Intersystem crossing through a promoting mode: where does the cross term go, and where does the coth come from?

I want to model the crossing from S₁ to the triplets of an aromatic molecule such as pyrene. I let the spin–orbit matrix element depend on one non-totally symmetric normal coordinate, V(Q_p) = V₀ + V′Q_p. Squaring this gives a cross term 2Re(V₀*V′)Q_p. Its thermal mean is zero, but is that enough to drop it from a rate, where each final level has its own energy condition? How does the golden rule work out for this coupling at finite temperature, and when may I replace Q_p² by its thermal mean, with the factor coth(ħω/2k_BT)? A worked example would help.

Answer

The cross term drops out because V₀ and V′Q_p lead to different final levels: the first keeps the quantum number of the promoting mode, and the second changes it by one. The coth appears when the other modes accept the three resulting amounts of energy equally well. A zero mean of Q_p is not enough, as section 7 shows.

1. Premises and conventions

(P1) The states are Born–Oppenheimer products of an electronic and a vibrational function. The spin–orbit operator H_so is the sole coupling between the singlet and the triplet. The three sublevels of a triplet have the same energy and the same vibrational levels.

(P2) Fermi's golden rule applies. That is, H_so is taken in lowest order, the vibrations of the initial state stay in thermal equilibrium at temperature T during the decay, and the final levels are dense enough to be treated as a continuum.

(P3) The promoting mode is harmonic and separates from all other modes. It has the same angular frequency ω and the same equilibrium position Q_p = 0 in both electronic states.

(P4) The electronic matrix element of H_so is linear in Q_p and independent of the other coordinates. For the triplet sublevel α = x, y, z it is

V_α(Q_p) = ⟨triplet, α|H_so|singlet⟩ = V₀α + V′α Q_p,

where the two coefficients may be complex.

The coordinate Q_p is mass-weighted, so its potential energy is ω²Q_p²/2. In terms of ladder operators,

Q_p = Q₀(a + a†), Q₀² = ħ/2ω. (1)

Write ε = ħω for the quantum of the mode. With the energy zero at the lowest vibrational level of the triplet, (P3) gives the vibrational Hamiltonians

H_S = Δ + ε a†a + h_S,
H_T = ε a†a + h_T. (2)

Here Δ is the gap between the two zero-point levels, positive when the singlet lies higher. The operators h_S and h_T describe all the other modes, called the accepting modes, and each is measured from its own lowest level. They may differ in equilibrium positions, frequencies and anharmonicity.

2. What symmetry supplies

Let both states have their equilibrium geometry in the same point group, one whose characters are all ±1, such as D₂h. A group operation multiplies the orbital functions of the two states by χ_S and χ_T, and the coordinate Q_p by χ_p.

For a non-totally symmetric mode, at least one operation has χ_p = −1. It turns Q_p into −Q_p and leaves the energy and the totally symmetric coordinates unchanged. With the other non-totally symmetric coordinates at zero, both potential surfaces are therefore even in Q_p, and neither has a linear term that could shift the minimum. This justifies the common equilibrium position in (P3). The common frequency and the separability remain assumptions.

The singlet spin function is invariant. The triplet spin function α transforms like a rotation about the axis α, with character χ_α. Since H_so is invariant when the operation acts on nuclei, electron positions and spins together,

V_α(χ_p Q_p) = χ_S χ_T χ_α V_α(Q_p).

Comparing equal powers of Q_p gives two conditions, each of which must hold for every operation:

V₀α ≠ 0 requires χ_S χ_T χ_α = 1,
V′α ≠ 0 requires χ_S χ_T χ_α = χ_p. (3)

The mode can thus open a sublevel that is closed at the symmetric geometry, which is the sense in which it promotes the crossing. The derivation of the rate (9) in sections 3 and 4 does not use (3). It treats one sublevel, with the index α dropped and both coefficients arbitrary.

3. Reducing the golden rule to one mode

Label the initial level by the quantum number v of the promoting mode and by an eigenstate i of h_S, with energy E_i. Label the final level by w and by an eigenstate f of h_T, with energy E_f. Because H_S is a sum of two commuting parts, the Boltzmann weight is a product p_v P_i, with

p_v = (1 − r)r^v, r = exp(−ε/k_BT),
P_i = exp(−E_i/k_BT)/Z_S,

where Z_S is the partition function of h_S.

By (P4) the coupling does not act on the accepting modes. The matrix element therefore factorises into the overlap ⟨f|i⟩ and

M_wv = ⟨w|V₀ + V′Q_p|v⟩.

The golden rule then reads

k = (2π/ħ) Σ p_v P_i |M_wv|² |⟨f|i⟩|² δ(E_f + wε − Δ − E_i − vε), (4)

with the sum running over v, w, i and f.

Collect everything that concerns the accepting modes in their Franck–Condon weighted density of states,

F(E) = Σ_i Σ_f P_i |⟨f|i⟩|² δ(E_f − E_i − E). (5)

The argument E is the vibrational energy that these modes gain. The states f are complete and the P_i add up to one, so ∫F(E) dE = 1, and F has the dimension of an inverse energy. It depends on temperature through P_i, and it does not contain the promoting mode.

The delta function in (4) is the one in (5) with E = Δ − (w − v)ε. Hence

k = (2π/ħ) Σ_v Σ_w p_v |M_wv|² F(Δ − (w − v)ε). (6)

4. The three channels and the rate

By (P3), |v⟩ and |w⟩ belong to one and the same orthonormal set of oscillator states. With a|v⟩ = √v |v − 1⟩ and a†|v⟩ = √(v + 1) |v + 1⟩, equation (1) gives

M_wv = V₀ δ(w, v) + V′Q₀[√(v + 1) δ(w, v + 1) + √v δ(w, v − 1)],

where δ with two arguments is the Kronecker symbol. No value of w satisfies two of the three conditions at once. Every product of two different terms in the square is therefore zero, whatever the phases of V₀ and V′:

|M_wv|² = |V₀|² δ(w, v) + |V′|²Q₀²[(v + 1) δ(w, v + 1) + v δ(w, v − 1)]. (7)

The cross term has vanished for each pair of levels separately, before any thermal average and for any F.

Insert (7) in (6) and sum over w. The three arguments of F are Δ, Δ − ε and Δ + ε. They do not depend on v, because the ladder is evenly spaced and has the same spacing in both states. The remaining sum over v needs just Σ p_v = 1 and the mean occupation, which follows from differentiating the geometric series:

n = Σ v p_v = (1 − r) r (d/dr)[1/(1 − r)] = r/(1 − r) = 1/[exp(ħω/k_BT) − 1]. (8)

The result is

k = (2π/ħ){ |V₀|² F(Δ) + |V′|² (ħ/2ω)[(n + 1) F(Δ − ħω) + n F(Δ + ħω)] }. (9)

The first term is the direct channel, in which the accepting modes take up the whole gap. In the second, the promoting mode gains a quantum and leaves them Δ − ħω. In the third, it gives up a quantum and they receive Δ + ħω. As T → 0, the weight n of the third channel vanishes, while the weight n + 1 of the second tends to 1.

The three sublevels are distinct final states, so their rates add, and by (P1) they share Δ and F. Equation (9) therefore also gives the rate into the whole triplet, with

|V₀|² = Σ_α |V₀α|², |V′|² = Σ_α |V′α|². (10)

For a non-totally symmetric mode the two conditions in (3) exclude each other. The direct and the vibronic parts of (9) then feed different sublevels, which is a second, independent reason for the absence of a cross term. For several triplets, add one expression (9) for each, with its own gap, couplings and F.

5. The coth limit

Put x = ħω/2k_BT. From (8),

2n + 1 = [exp(2x) + 1]/[exp(2x) − 1] = coth x.

From (1), ⟨v|Q_p²|v⟩ = Q₀²(2v + 1), so the thermal mean square of the coordinate is

⟨Q_p²⟩ = (ħ/2ω) coth x.

Suppose now that F is flat, in the sense that F(Δ − ħω) = F(Δ) = F(Δ + ħω). The square bracket in (9) becomes (2n + 1)F(Δ), and

k = (2π/ħ)[ |V₀|² + |V′|² (ħ/2ω) coth(ħω/2k_BT) ] F(Δ). (11)

This is the golden rule with |V|² replaced by its thermal mean. For k_BT ≪ ħω the coth tends to 1, and the vibronic part is set by the zero-point motion. For k_BT ≫ ħω it tends to 1/x, and ⟨Q_p²⟩ becomes the equipartition value k_BT/ω². The temperature dependence of the rate is that of the bracket multiplied by that of F(Δ).

To find the error of (11), write F₋ = F(Δ − ħω), F₀ = F(Δ) and F₊ = F(Δ + ħω), and rearrange the bracket of (9):

(n + 1)F₋ + nF₊ = (2n + 1)(F₋ + F₊)/2 + (F₋ − F₊)/2.

Dividing by (2n + 1)F₀ gives the ratio ρ of the vibronic part of (9) to that of (11):

ρ = (F₋ + F₊)/2F₀ + tanh x · (F₋ − F₊)/2F₀. (12)

The first term differs from 1 through the curvature of F, and the second measures its slope. If, for instance, F falls as exp(−E/E₀) across the interval, then F₋ = F₀ exp(b) and F₊ = F₀ exp(−b) with b = ħω/E₀, and

ρ = cosh b + tanh x sinh b = cosh(x + b)/cosh x.

For b > 0 this exceeds 1, so the coth form underestimates the vibronic rate on such a falling tail. It is recovered as b → 0.

6. A check by detailed balance

The pairing of n + 1 with Δ − ħω can be checked against the reverse crossing from one thermalised sublevel. Its rate is (9) with Δ replaced by −Δ and F replaced by a function F_rev. That function is defined like (5), with the roles of i and f exchanged and with the weights exp(−E_f/k_BT)/Z_T, where Z_T is the partition function of h_T. In F_rev(−E) the delta function sets E_f = E_i + E, so

F_rev(−E) = (Z_S/Z_T) exp(−E/k_BT) F(E).

Equation (8) gives (n + 1) exp(−ε/k_BT) = n. Using both relations,

(n + 1)F_rev(−Δ − ε) + nF_rev(−Δ + ε) = (Z_S/Z_T) exp(−Δ/k_BT) [nF₊ + (n + 1)F₋].

The direct term acquires the same factor. Hence k_rev/k = (Z_S/Z_T) exp(−Δ/k_BT), which is the equilibrium ratio of the population of the singlet to that of the sublevel, as required.

7. What a displacement would change

Take instead a totally symmetric mode, for which (3) allows V₀ and V′ in the same sublevel, and put the triplet minimum at Q_p = d. Start from v = 0, so that the mean of Q_p in the initial state is still zero.

The lowering operator of the triplet oscillator is a_T = a − d/2Q₀. The initial state is thus an eigenstate of a_T with eigenvalue η = −d/2Q₀. Its overlaps c_w with the triplet levels obey √(w + 1) c_(w+1) = η c_w, and normalisation gives

c_w² = exp(−s) s^w/w!, s = η² = ωd²/2ħ. (13)

This is a Poisson distribution whose mean s is the Huang–Rhys factor.

Now write Q_p = d + Q₀(a_T + a_T†). Between the initial state and the triplet level w, a_T gives ηc_w, and a_T† gives √w c_(w−1) = (w/η)c_w. Therefore

M_w0 = c_w[V₀ + V′(d/2)(1 − w/s)].

Both couplings now reach the same final level, and (6) contains the cross term

(2π/ħ) d Re(V₀*V′) Σ_w c_w² (1 − w/s) F(Δ − wε).

For constant F the sum vanishes, because the mean of w is s. For a general F it does not: if F is zero at all the arguments with w ≥ 1, the sum equals exp(−s)F(Δ). The zero mean of Q_p thus removes the cross term from the unweighted sum over final levels. Its removal from each single term in (7) came from the absence of a displacement.

8. Numerical illustration: S₁ to two triplets in a pyrene-type model

All symmetry labels and molecular parameters below are assumed, so the results belong to the model and are not data for pyrene.

Assume a planar molecule of symmetry D₂h in the xy plane. Let S₁ be B₃u, with a lower triplet T_a of species B₂u and an upper triplet T_b of species B₃u. Let the promoting mode be of species B₃g. The characters under the twofold rotation about z, the twofold rotation about y and the inversion, which generate the group, are:

B₁g (rotation about z): +, −, +
B₂g (rotation about y): −, +, +
B₃g (rotation about x): −, −, +
B₂u: −, +, −
B₃u: −, −, −

For T_a the product χ_S χ_T is B₁g. By (3), the direct channel then feeds sublevel z, and the vibronic channels feed sublevel y. For T_b the product is totally symmetric and matches none of the three rotations. Thus V₀ = 0 for T_b, and the vibronic channels feed sublevel x.

For the accepting modes, assume the same model for both triplets, made of two independent parts. The first is one stiff displaced mode with quantum ħΩ, taken to start in its lowest level. By (13) it gains the energy jħΩ with probability exp(−s)s^j/j!.

The second is a set of soft modes, treated classically, with mass-weighted coordinates q_l, frequencies ω_l and displacements d_l. In a crossing at fixed coordinates they gain the energy

U = Σ ω_l²[(q_l − d_l)² − q_l²]/2 = λ − Σ ω_l² d_l q_l,

where λ = Σ ω_l²d_l²/2 is their reorganisation energy. In thermal equilibrium the q_l are independent Gaussian variables with zero mean and variance k_BT/ω_l². So U is Gaussian, with mean λ and variance σ² = k_BT Σ ω_l²d_l² = 2λk_BT.

The energies gained by the two parts add, so their distributions are convolved:

F(E) = Σ_j [exp(−s)s^j/j!] exp[−(E − λ − jħΩ)²/2σ²]/(σ√(2π)). (14)

Take T = 300 K and the following assumed parameters:

Promoting mode: ħω = 50 meV, with Q_p = √m u for a displacement u and an effective mass m = 4 amu.
Slope of the coupling, for both triplets: |dV/du| = 0.1 meV/Å, so that |V′| = |dV/du|/√m.
Direct coupling to T_a: |V₀| = 0.01 meV.
Accepting modes: ħΩ = 170 meV, s = 1 and λ = 100 meV.
Gaps: Δ = 1200 meV for T_a and Δ = 200 meV for T_b.

The zero-point amplitude of the promoting mode is Q₀/√m = 0.102 Å, which gives a vibronic coupling |V′|Q₀ = 0.0102 meV. Its occupation is n = 0.169, so coth x = 1.34. The Gaussian width is σ = 71.9 meV. Equations (14) and (9) then give the following.

Lower triplet T_a

F₋ = 0.00301 eV⁻¹, F₀ = 0.00175 eV⁻¹, F₊ = 9.03 × 10⁻⁴ eV⁻¹
Direct channel: 1670 s⁻¹
Promoting quantum created: 3520 s⁻¹
Promoting quantum absorbed: 152 s⁻¹
Sum: 5340 s⁻¹

Upper triplet T_b

F₋ = 2.11 eV⁻¹, F₀ = 2.05 eV⁻¹, F₊ = 2.23 eV⁻¹
Direct channel: zero by symmetry
Promoting quantum created: 2.46 × 10⁶ s⁻¹
Promoting quantum absorbed: 3.75 × 10⁵ s⁻¹
Sum: 2.84 × 10⁶ s⁻¹

For T_b the three values of F lie close together. The coth form (11) gives 2.74 × 10⁶ s⁻¹, and the ratio (12) is ρ = 1.04. For T_a the gap lies on the falling tail of F. There the coth form gives a vibronic part of 2340 s⁻¹, against 3670 s⁻¹ from (9), so ρ = 1.57 and the shifted arguments must be kept.

The vibronic part of (9) is compared with that of the coth form (11) as a function of the gap Δ, at T = 300 K and ħω = 50 meV, with the slope of the coupling and the accepting modes as above. The two curves nearly coincide around the maximum of F, where the gap of T_b lies. The coth form is too high at the smallest gaps, where F rises, and too low along the falling tail, where (9) exceeds it by the factor ρ = 1.57 at the gap of T_a.

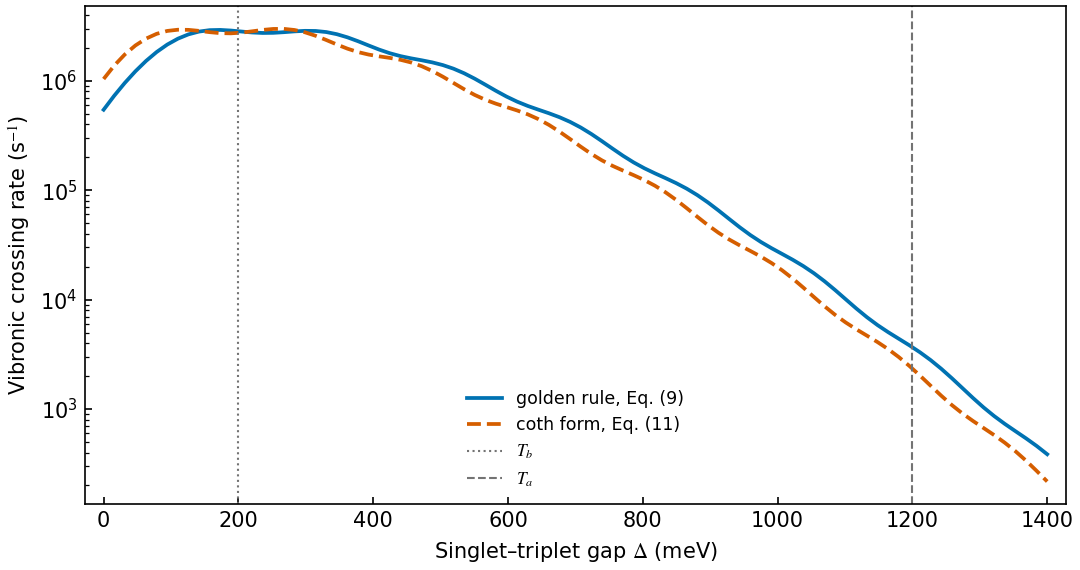

The total crossing rate of the model is 2.84 × 10⁶ s⁻¹, corresponding to a time constant of 352 ns. The upper triplet, which has no coupling to S₁ at the symmetric geometry, is populated 531 times as fast as the lower one, entirely through the promoting mode.